# Two velocity sites for the ablation pressure of a tin corona

**Claim.** For planar flow that is sonic at the critical density $\rho_c$, with isothermal sound speed $c_s$, I want to show

$$I_{\rm abs}=4\rho_c c_s^3,\qquad p_a=2\rho_c c_s^2=2\rho_c^{1/3}\left(\frac{I_{\rm abs}}{4}\right)^{2/3}.$$

Here $I_{\rm abs}$ is the absorbed power per area and $p_a$ is the pressure on the cold target. My plan is to replace the whole expanding corona by a $2\times2$ matrix, which gives both coefficients in closed form.

## Premises and conventions

I put the critical plane at $x=0$ and let the plasma flow towards positive $x$.

- The target at $x<0$ is cold and dense. I take the limits $\rho_c/\rho_a\to0$ and $e_a/c_s^2\to0$, where $\rho_a$ and $e_a$ are its density and specific internal energy.
- A steady conduction zone joins the target to the critical plane. Its stored mass, momentum and energy are constant.
- The corona at $x>0$ has one temperature and a constant ion charge $Z$. Its pressure is $P=\rho c_s^2$ and its internal energy per mass is $\tfrac32c_s^2$, as for a monatomic gas.
- At the critical plane $\rho=\rho_c$ and $u=c_s$.
- Radiation losses and ionisation energy are set to zero.

Mass conservation gives the inflow speed of the target, $u_a=\rho_cc_s/\rho_a$, which tends to zero. The incoming momentum flux $\rho_au_a^2=\rho_c^2c_s^2/\rho_a$ vanishes in the same limit. So does the incoming energy flux $\rho_cc_s(e_a+u_a^2/2)+p_au_a$, compared with $\rho_cc_s^3$.

Two balances follow. The target pressure equals the rate at which the corona gains momentum, and the absorbed intensity equals the rate at which it gains energy, both per unit area.

## What the corona has to supply

The isothermal flow equations are

$$\partial_t\rho+\partial_x(\rho u)=0,\qquad \partial_tu+u\,\partial_xu=-\frac{c_s^2}{\rho}\,\partial_x\rho .$$

With $\xi=x/(c_st)$, the solution that meets the conditions at the critical plane is

$$\rho=\rho_ce^{-\xi},\qquad u=c_s(1+\xi).$$

I check it by substitution. In the first equation the three terms are $\rho\xi/t$, $\rho/t$ and $-\rho(1+\xi)/t$, which add to zero. In the second, the left side is $-c_s\xi/t+c_s(1+\xi)/t=c_s/t$, and the right side is also $c_s/t$.

The mass per area is $\rho_cc_st$, so $e^{-\xi}$ is the normalised mass distribution in $\xi$. I write $v=u/c_s=1+\xi$ and use angle brackets for the average with weight $e^{-\xi}$. The balances become

$$p_a=\rho_cc_s^2\langle v\rangle,\qquad I_{\rm abs}=\rho_cc_s^3\left(\frac32+\frac12\langle v^2\rangle\right).$$

All that the result needs from the corona is therefore two numbers, $\langle v\rangle$ and $\langle v^2\rangle$.

## The two-function model

I use the inner product $(f,g)=\int_0^\infty e^{-\xi}f\,g\,d\xi$ and two basis functions,

$$L_0=1,\qquad L_1=1-\xi .$$

They are orthonormal: $\int_0^\infty e^{-\xi}\xi^n d\xi=n!$ gives $(L_0,L_1)=1-1=0$ and $(L_1,L_1)=1-2+2=1$.

The elements of multiplication by $\xi$ are

$$(L_0,\xi L_0)=1,\quad (L_0,\xi L_1)=1-2=-1,\quad (L_1,\xi L_1)=1-4+6=3 .$$

Adding the unit matrix gives the velocity matrix in units of $c_s$:

$$V=\begin{pmatrix}2&-1\\-1&4\end{pmatrix}.$$

The mass distribution corresponds to the state $L_0$, so averages are upper-left elements:

$$\langle v\rangle=V_{00}=2,\qquad \langle v^2\rangle=(V^2)_{00}=2^2+(-1)^2=5 .$$

The balances then read

$$p_a=2\rho_cc_s^2,\qquad I_{\rm abs}=\left(\frac32+\frac52\right)\rho_cc_s^3=4\rho_cc_s^3 .$$

Eliminating $c_s=(I_{\rm abs}/4\rho_c)^{1/3}$ gives the claimed pressure.

**Why the truncation costs nothing here.** Multiplying $L_0$ by $v$ gives $1+\xi=2L_0-L_1$, which lies inside the two-function space. The mean square is the squared length of this vector, so a third function cannot change it.

**Why one function is too few.** With $L_0$ alone, the matrix is the number 2. The momentum is right, but the mean square is 4 instead of 5. The missing unit is the velocity variance, $\langle v^2\rangle-\langle v\rangle^2=1$. A single velocity has zero variance, so at least two are needed.

## The same model as two sites

I diagonalise $V$. Its trace is 6 and its determinant is 7, so

$$v_\pm=3\pm\sqrt2 .$$

The mass shares $w_\pm$ follow from $w_++w_-=1$ and $w_+v_++w_-v_-=2$:

$$w_\pm=\frac{2\mp\sqrt2}{4}.$$

The slow site has velocity 1.59 $c_s$ and mass share 0.854. The fast site has velocity 4.41 $c_s$ and mass share 0.146.

As a check on the energy,

$$w_+v_+^2+w_-v_-^2=11+6\sqrt2\,(w_+-w_-)=11-6=5 .$$

The fast site's share of the kinetic energy is $w_+v_+^2/5=(10+\sqrt2)/20$, or 0.571. It holds the smaller part of the mass and more than half of the kinetic energy.

The sites represent the velocity distribution, not the paths of fluid elements. In the continuous flow an element accelerates at $c_s/t$, while each site keeps its velocity and gains mass as $m_\pm=w_\pm\rho_cc_st$.

The velocity $v$, in units of $c_s$, runs from 1 to 7 in the figure, and the curves give the share of the corona's mass that moves no faster than $v$. The continuous profile rises smoothly, while the two sites replace it by steps of height $w_-$ at $v_-$ and $w_+$ at $v_+$. With one function all the mass sits in a single step at $v=2$, which has no spread.

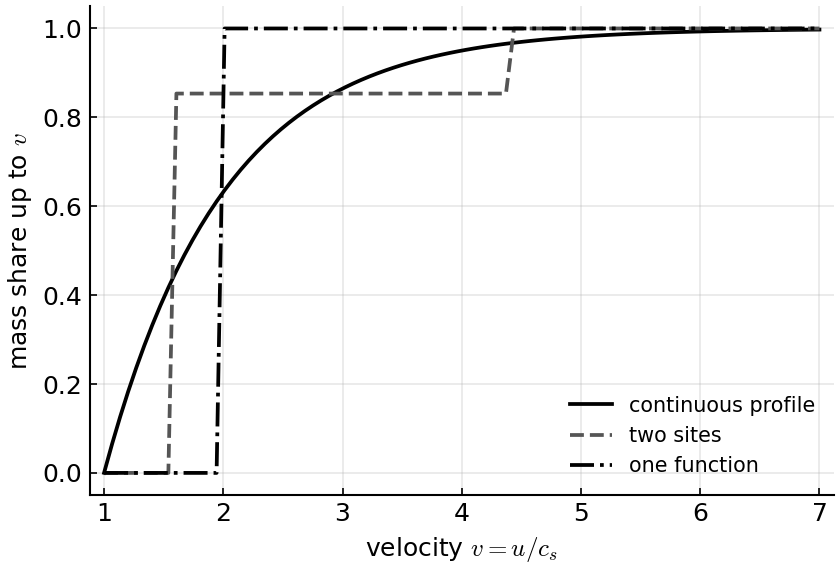

## A second route through the critical plane

I can test both coefficients without averaging over the corona.

For momentum, the flux through the steady conduction zone is constant. At the critical plane it is $P+\rho u^2=\rho_cc_s^2+\rho_cc_s^2$. At the target it is $p_a$, since $\rho_au_a^2$ vanishes. Hence $p_a=2\rho_cc_s^2$ again.

For energy, the flow carries enthalpy and kinetic energy through the critical plane at the rate

$$\rho_cc_s\left(\frac52c_s^2+\frac12c_s^2\right)=3\rho_cc_s^3 .$$

The corona also needs heat to stay isothermal while it expands. Its internal energy per mass is constant, so the heating per volume equals the expansion work $P\,\partial_xu$:

$$q=\int_0^\infty P\,\partial_xu\,dx=\rho_cc_s^3\int_0^\infty e^{-\xi}d\xi=\rho_cc_s^3 .$$

The sum is $4\rho_cc_s^3$. If all the light is absorbed at the critical plane, one quarter of the absorbed power is conducted outward into the corona and three quarters are conducted inward to heat and drive the ablated flow.

## Numbers for a 1.064 µm pre-pulse

I treat a flat patch of a tin droplet. The wavelength is 1.064 µm, the absorbed intensity is 3 × 10¹⁰ W/cm², and the atomic mass is $M=$ 118.71 amu. The ion charge is an assumed $Z=$ 10, so the values below belong to this model plasma.

The critical electron density is the one at which the plasma frequency equals the laser frequency $\omega=2\pi c/\lambda$:

$$n_c=\frac{\varepsilon_0m_e\omega^2}{e^2},\qquad \rho_c=\frac{M n_c}{Z}.$$

Using the neutral-atom mass $M$ counts each ion together with its $Z$ electrons. I get $n_c=$ 9.85 × 10²⁰ cm⁻³ and $\rho_c=$ 19.4 kg/m³.

The energy balance gives $c_s=$ 15.7 km/s. With equal electron and ion temperatures, $c_s^2=(Z+1)k_BT/M$, so $k_BT=$ 27.5 eV. The ablation pressure is **9.56 GPa**.

For the planar premise I take a pulse of 100 ps and an assumed droplet radius of 25 µm. At the end of the pulse the density scale length $c_st$ is 1.57 µm, less than a tenth of the radius.

The two sites then hold these amounts per area:

| Site | Velocity (km/s) | Mass (kg/m²) | Momentum (Pa s) | Kinetic plus internal energy (J/m²) |
|---|---:|---:|---:|---:|
| slow | 24.9 | 2.60 × 10⁻⁵ | 0.647 | 1.77 × 10⁴ |
| fast | 69.3 | 4.46 × 10⁻⁶ | 0.309 | 1.23 × 10⁴ |
| sum | – | 3.05 × 10⁻⁵ | 0.956 | 30000 |

The summed momentum equals $p_at$, and the summed energy equals $I_{\rm abs}t$.

## Comparison with the general statement

I now hold $I_{\rm abs}$ and $\rho_c$ fixed and calculate the pressure from one function, from two functions and from the continuous profile.

| Corona | $\langle v\rangle$ | $\langle v^2\rangle$ | $I_{\rm abs}/(\rho_cc_s^3)$ | $p_a$ (GPa) |
|---|---:|---:|---:|---:|
| one function | 2 | 4 | 7/2 | 10.4 |
| two functions | 2 | 5 | 4 | 9.56 |
| continuous profile | 2 | 5 | 4 | 9.56 |

The one-function pressure is too high by the factor $(8/7)^{2/3}=$ 1.093. Without the velocity spread, the model spends too little energy on motion, so the same intensity supports a larger $c_s$.

The two-function model also gives the third velocity moment, $\langle v^3\rangle=$ 16, in agreement with the continuous profile. The first difference comes at the fourth moment: two functions give 61, and the profile gives 65. Adding the third function $L_2=1-2\xi+\xi^2/2$ repairs it. The pressure law contains no moment above the second, so this difference leaves it untouched.

The scaling follows from $\rho_c\propto M/(Z\lambda^2)$:

$$p_a\propto\left(\frac{M}{Z}\right)^{1/3}\lambda^{-2/3}I_{\rm abs}^{2/3}.$$

Doubling the assumed charge at fixed absorbed intensity multiplies the pressure by $2^{-1/3}=$ 0.794. Doubling the absorbed intensity at fixed charge multiplies it by $2^{2/3}=$ 1.59.

Under the stated premises, two velocity sites thus carry the full content of the law: their mean velocity gives the factor 2 in the pressure, and their mean square, with the internal energy, gives the factor 4 in the intensity.